Completion temperature of salt removal during a linear ramp

A salt film thins at the zero-order rate A exp(−E/(R T)) while its temperature rises at a constant rate b. If its thickness is h when the ramp begins, the leading asymptotic temperature at which the last salt disappears is

   T_L = E / (2 R W₀(½ √(A E/(R b h)))).

W₀ is the principal Lambert function. The derivation below turns the rate law into an integral, finds the leading form of that integral, and solves the resulting equation. It then bounds the difference between T_L and the completion temperature of the full rate law.

1. Premises and symbols

(a) The film has uniform thickness h at time t = 0, when the ramp begins. No salt has been lost before that moment.

(b) The whole film is at the absolute temperature T(t) = T_s + b t, with T_s > 0 and b > 0.

(c) While salt remains, its thickness y obeys

   dy/dt = −A exp(−E/(R T)).      (1)

A and E are positive constants. The rate does not depend on y, which is the meaning of "zero-order" here. No vapour returns to the film.

(d) At completion the ratio E/(R T) is large. The loss that the same rate law would give on a ramp from absolute zero up to T_s is small compared with h. Section 6 states how both conditions enter the error.

E is a molar activation energy and R is the gas constant, so E/R is a temperature. A is a thickness per time. If the rate is known instead as a molar flux per area, J₀ exp(−E/(R T)), and the salt has constant molar volume V_m, then A = V_m J₀. The symbol ln means the natural logarithm.

Three subscripts label temperatures and their reduced values:

   s: start of the ramp
   c: completion under the full rate law
   L: leading asymptotic result

2. From the rate law to an integral

Completion is the moment t_c at which y reaches zero. Integrating (1) from t = 0 to t_c gives

   h = A ∫ from 0 to t_c of exp(−E/(R T(t))) dt.

By premise (b), dT = b dt. Changing the variable from time to temperature gives

   h = (A/b) ∫ from T_s to T_c of exp(−E/(R T)) dT.      (2)

The right-hand side is zero at T_c = T_s. It rises continuously with T_c because the integrand is positive, and it grows without bound because the integrand tends to 1 at high temperature. Equation (2) therefore has exactly one solution T_c > T_s.

The heating rate appears in the denominator because a faster ramp spends less time in each temperature interval. Less salt is then lost per kelvin, and completion moves to a higher temperature.

3. Reduced variables

Define the reduced inverse temperature

   x = E/(R T).

A high temperature corresponds to a small x. In (2), substitute u = E/(R T), so that

   T = E/(R u)   and   dT = −(E/R) du/u².

The lower limit T_s becomes x_s = E/(R T_s), and the upper limit T_c becomes x_c = E/(R T_c), with x_c < x_s. The minus sign reverses the limits:

   h = (A E/(R b)) ∫ from x_c to x_s of exp(−u)/u² du.

Now define the integral

   J(x) = ∫ from x to ∞ of exp(−u)/u² du      (3)

and the group

   Λ = A E/(R b h).      (4)

Λ is dimensionless: A/h is an inverse time, E/R is a temperature, and b is a temperature per time. Dividing by h, the completion condition becomes

   Λ [J(x_c) − J(x_s)] = 1.      (5)

No approximation has been made so far. The term Λ J(x_s) has a direct meaning. It is the loss, as a fraction of h, that the rate law would give on a ramp from absolute zero to T_s. Call it

   ε = Λ J(x_s).      (6)

4. The leading form of the integral

In (3), put u = x + s. The factor exp(−x) comes out of the integral, and so does 1/x²:

   J(x) = (exp(−x)/x²) g(x),      (7)

   g(x) = ∫ from 0 to ∞ of exp(−s)/(1 + s/x)² ds.

The function g measures how far J departs from exp(−x)/x². It can be bounded from both sides.

Upper bound. For s > 0 the denominator exceeds 1. Hence

   g(x) < ∫ from 0 to ∞ of exp(−s) ds = 1.

Lower bound. The function f(s) = (1 + s/x)⁻² is convex, so it lies on or above its tangent at s = 1:

   f(s) ≥ f(1) + f′(1)(s − 1).

Multiply by exp(−s) and integrate from 0 to ∞. The weight exp(−s) has integral 1, and the integral of exp(−s)(s − 1) is 1 − 1 = 0. The slope term drops out. Since f is not a straight line, the inequality is strict:

   g(x) > f(1) = 1/(1 + 1/x)².

Together,

   1/(1 + 1/x)² < g(x) < 1.      (8)

As x → ∞, both bounds tend to 1, so g(x) → 1. The leading form of the integral is therefore

   J(x) ≈ exp(−x)/x²   for large x.      (9)

In terms of temperature, (9) says that the integral of exp(−E/(R T)) from absolute zero to T has the leading form (R T²/E) exp(−E/(R T)). To leading order, the integral equals the final value of the integrand times a temperature width R T²/E.

5. Solving for the temperature

Under premise (d), omit J(x_s) from (5) and use (9) for J(x_c). Call the solution of the simplified equation x_L:

   Λ exp(−x_L)/x_L² = 1,

or

   x_L² exp(x_L) = Λ.      (10)

The left-hand side increases from 0 to ∞ as x_L runs over the positive numbers, so there is one positive solution. To find it, take the positive square root of both sides:

   x_L exp(x_L/2) = √Λ.

Divide by 2 so that the factor in front matches the exponent:

   (x_L/2) exp(x_L/2) = ½ √Λ.

For z > 0, the principal Lambert function W₀(z) is the positive number w that satisfies w exp(w) = z. With w = x_L/2 and z = ½ √Λ,

   x_L = 2 W₀(½ √Λ).      (11)

There is no choice of branch to make: a negative real w gives a negative w exp(w), whereas ½ √Λ is positive. Since T_L = E/(R x_L), inserting (4) gives

   T_L = E / (2 R W₀(½ √(A E/(R b h)))).      (12)

The factors of 2 have one origin. The T² in the temperature integral produces x² in (10), the square root turns exp(x) into exp(x/2), and the Lambert function then returns x/2.

6. Distance from the full rate law

Two simplifications led from (5) to (12): g was replaced by 1, and ε was omitted. Each moves the solution by an amount that can be bounded. Treat them one at a time, using an intermediate value x_z that keeps the full g but omits ε:

   Λ J(x_z) = 1,   or   x_z² exp(x_z) = Λ g(x_z).      (13)

Step A: from x_L to x_z. Since g < 1, equation (13) gives x_z² exp(x_z) < Λ. The function x² exp(x) is increasing, so comparison with (10) gives x_z < x_L.

For the other side, insert the lower bound (8) into (13). Because 1/(1 + 1/x)² = x²/(x + 1)², the factor x_z² cancels:

   (x_z + 1)² exp(x_z) > Λ.      (14)

Now evaluate the same function at the trial point p = x_L − 2/x_L. Assume x_L > √2, so that p is positive, and write q = 1/x_L. Dividing by Λ = x_L² exp(x_L) gives

   (p + 1)² exp(p)/Λ = (1 + q − 2q²)² exp(−2q).

The bracket equals (1 − q)(1 + 2q), which is positive because q < 1. It is also smaller than 1 + q, and hence smaller than exp(q). Its square is smaller than exp(2q), so

   (p + 1)² exp(p) < Λ.

The function (x + 1)² exp(x) increases for positive x. It is below Λ at p and above Λ at x_z, so x_z > p. This proves

   x_L − 2/x_L < x_z < x_L.      (15)

Step B: from x_z to x_c. Equations (5) and (6) give Λ J(x_c) = 1 + ε, whereas Λ J(x_z) = 1. Since J decreases with x, x_c < x_z. Differentiating (3) and using (7) gives

   d(ln J)/dx = −exp(−x)/(x² J) = −1/g(x) < −1.

Integrating between x_c and x_z, and using ln(1 + ε) < ε,

   x_z − x_c < ln J(x_c) − ln J(x_z) = ln(1 + ε) < ε.      (16)

A bound on ε follows from g < 1 and (10):

   ε < ε_b = Λ exp(−x_s)/x_s² = (x_L/x_s)² exp(−(x_s − x_L)).      (17)

Combining (15), (16) and (17),

   x_L − 2/x_L − ε_b < x_c < x_L.      (18)

When the left-hand side is positive, taking reciprocals and multiplying by E/R gives the bracket for the temperature:

   T_L < T_c < T_U,   T_U = E / (R (x_L − 2/x_L − ε_b)).      (19)

The leading result is therefore a lower bound on the completion temperature. Both omissions overstate the loss accumulated by a given temperature, so both place completion too early.

Equation (19) also makes the word "asymptotic" precise. The ratio T_U/T_L is 1/(1 − 2/x_L² − ε_b/x_L). If x_L → ∞ while ε_b stays bounded, this ratio tends to 1, and T_c/T_L tends to 1 with it. By (10), x_L → ∞ is the same limit as Λ → ∞.

7. What the formula implies

Dependence on the process parameters. Take the logarithm of (10):

   x_L + 2 ln x_L = ln Λ.

Differentiating gives (1 + 2/x_L) dx_L = d(ln Λ), which is the same as

   d(ln x_L) = d(ln Λ)/(x_L + 2).

At fixed E, T_L is proportional to 1/x_L, so d(ln T_L) = −d(ln Λ)/(x_L + 2). Λ is proportional to A/(b h). Changing one parameter at a time,

   ∂ ln T_L/∂ ln h = ∂ ln T_L/∂ ln b = 1/(x_L + 2),
   ∂ ln T_L/∂ ln A = −1/(x_L + 2).      (20)

Thickness and heating rate enter through their product alone. Doubling the film thickness moves T_L by the same amount as doubling the heating rate.

The activation energy enters twice, through the explicit factor E in T_L = E/(R x_L) and through Λ. Hence

   ∂ ln T_L/∂ ln E = 1 − 1/(x_L + 2) = (x_L + 1)/(x_L + 2).      (21)

For large x_L this tends to 1, whereas the derivatives in (20) tend to 0. In that limit a relative error in E passes almost fully into T_L, and a relative error in A, b or h is strongly reduced.

Loss rate at completion. Let r_L be the thickness loss rate at T_L. From (10), exp(−x_L) = x_L²/Λ. Therefore

   r_L = A exp(−x_L) = A x_L²/Λ = b h E/(R T_L²).      (22)

The prefactor A has cancelled explicitly; it remains through T_L. At this rate the original thickness h would be lost over a temperature interval R T_L²/E.

Half removal. In the same leading approximation, the fraction of the film lost by temperature T is Λ exp(−x)/x². Setting it equal to ½ gives x² exp(x) = 2Λ. This is (10) with Λ doubled, so the solution is

   x_½ = 2 W₀(½ √(2Λ)),   T_½ = E/(R x_½).      (23)

The difference T_L − T_½ is the part of the ramp in which the second half of the film leaves.

8. Numerical illustration: a fluorosilicate film

Take a model fluorosilicate film of thickness h = 5 nm, heated at b = 1 K/s. The kinetic parameters are assumed: A = 10¹¹ nm/s and E = 80 kJ/mol. The ramp starts at an assumed temperature T_s = 300 K. The temperatures below belong to this model and are not measured properties of a particular salt.

First form the dimensionless group from (4):

   E/R = 9622 K
   Λ = A E/(R b h) = 1.924 × 10¹⁴

The Lambert function and (11) then give

   W₀(½ √Λ) = 13.174
   x_L = 26.348

so that the leading completion temperature is

   T_L = (E/R)/x_L = 365.18 K.

It is reached 65.2 s after the start of the ramp.

Next check the two conditions in premise (d). The start of the ramp has x_s = 32.07, and (17) gives ε_b = 0.00220. By (15), the other correction, x_L − x_z, is less than 2/x_L = 0.0759. Equation (19) then brackets the completion temperature of the full rate law:

   365.18 K < T_c < 366.27 K.

Solving (5) numerically, with the full integral and the finite start temperature, gives T_c = 366.12 K. This lies inside the bracket and is 0.94 K above the leading result.

At what temperature does the accumulated loss equal the film thickness? The plot shows this loss under the full rate law and in the leading form, for b = 1 K/s, E = 80 kJ/mol, A = 10¹¹ nm/s and T_s = 300 K; above the line h = 5 nm, the curves give the loss that a thicker film would undergo. The leading form runs slightly above the full rate law and so meets the line first, at T_L = 365.18 K, whereas the full rate law meets it at T_c = 366.12 K.

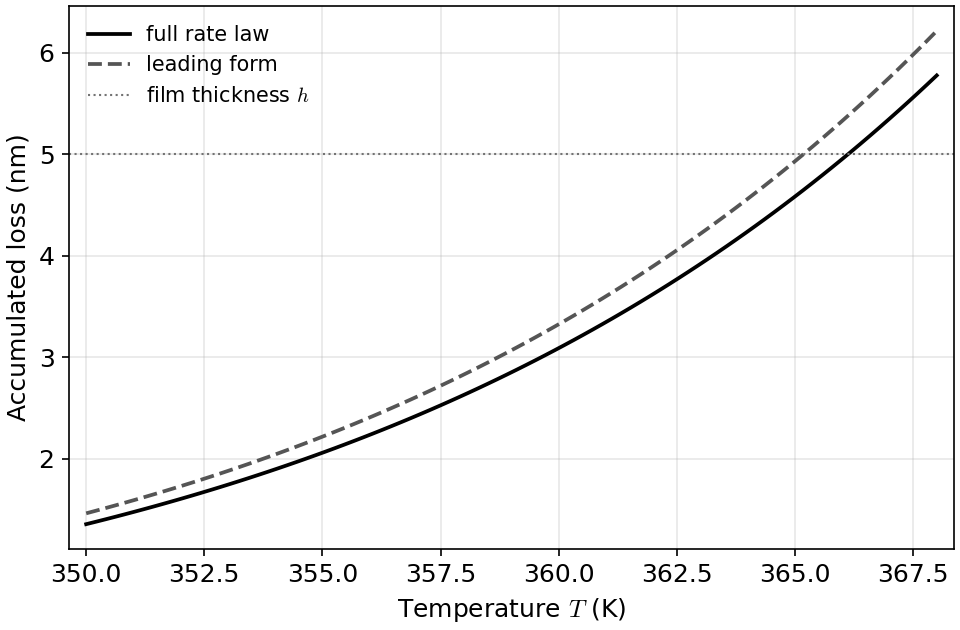

At T_L the film thins at r_L = 0.361 nm/s. Half removal falls at T_½ = 356.46 K by (23), so in the leading approximation the second half of the film leaves during the last 8.72 K of the ramp. For this model film, the leading asymptotic completion temperature is 365.2 K.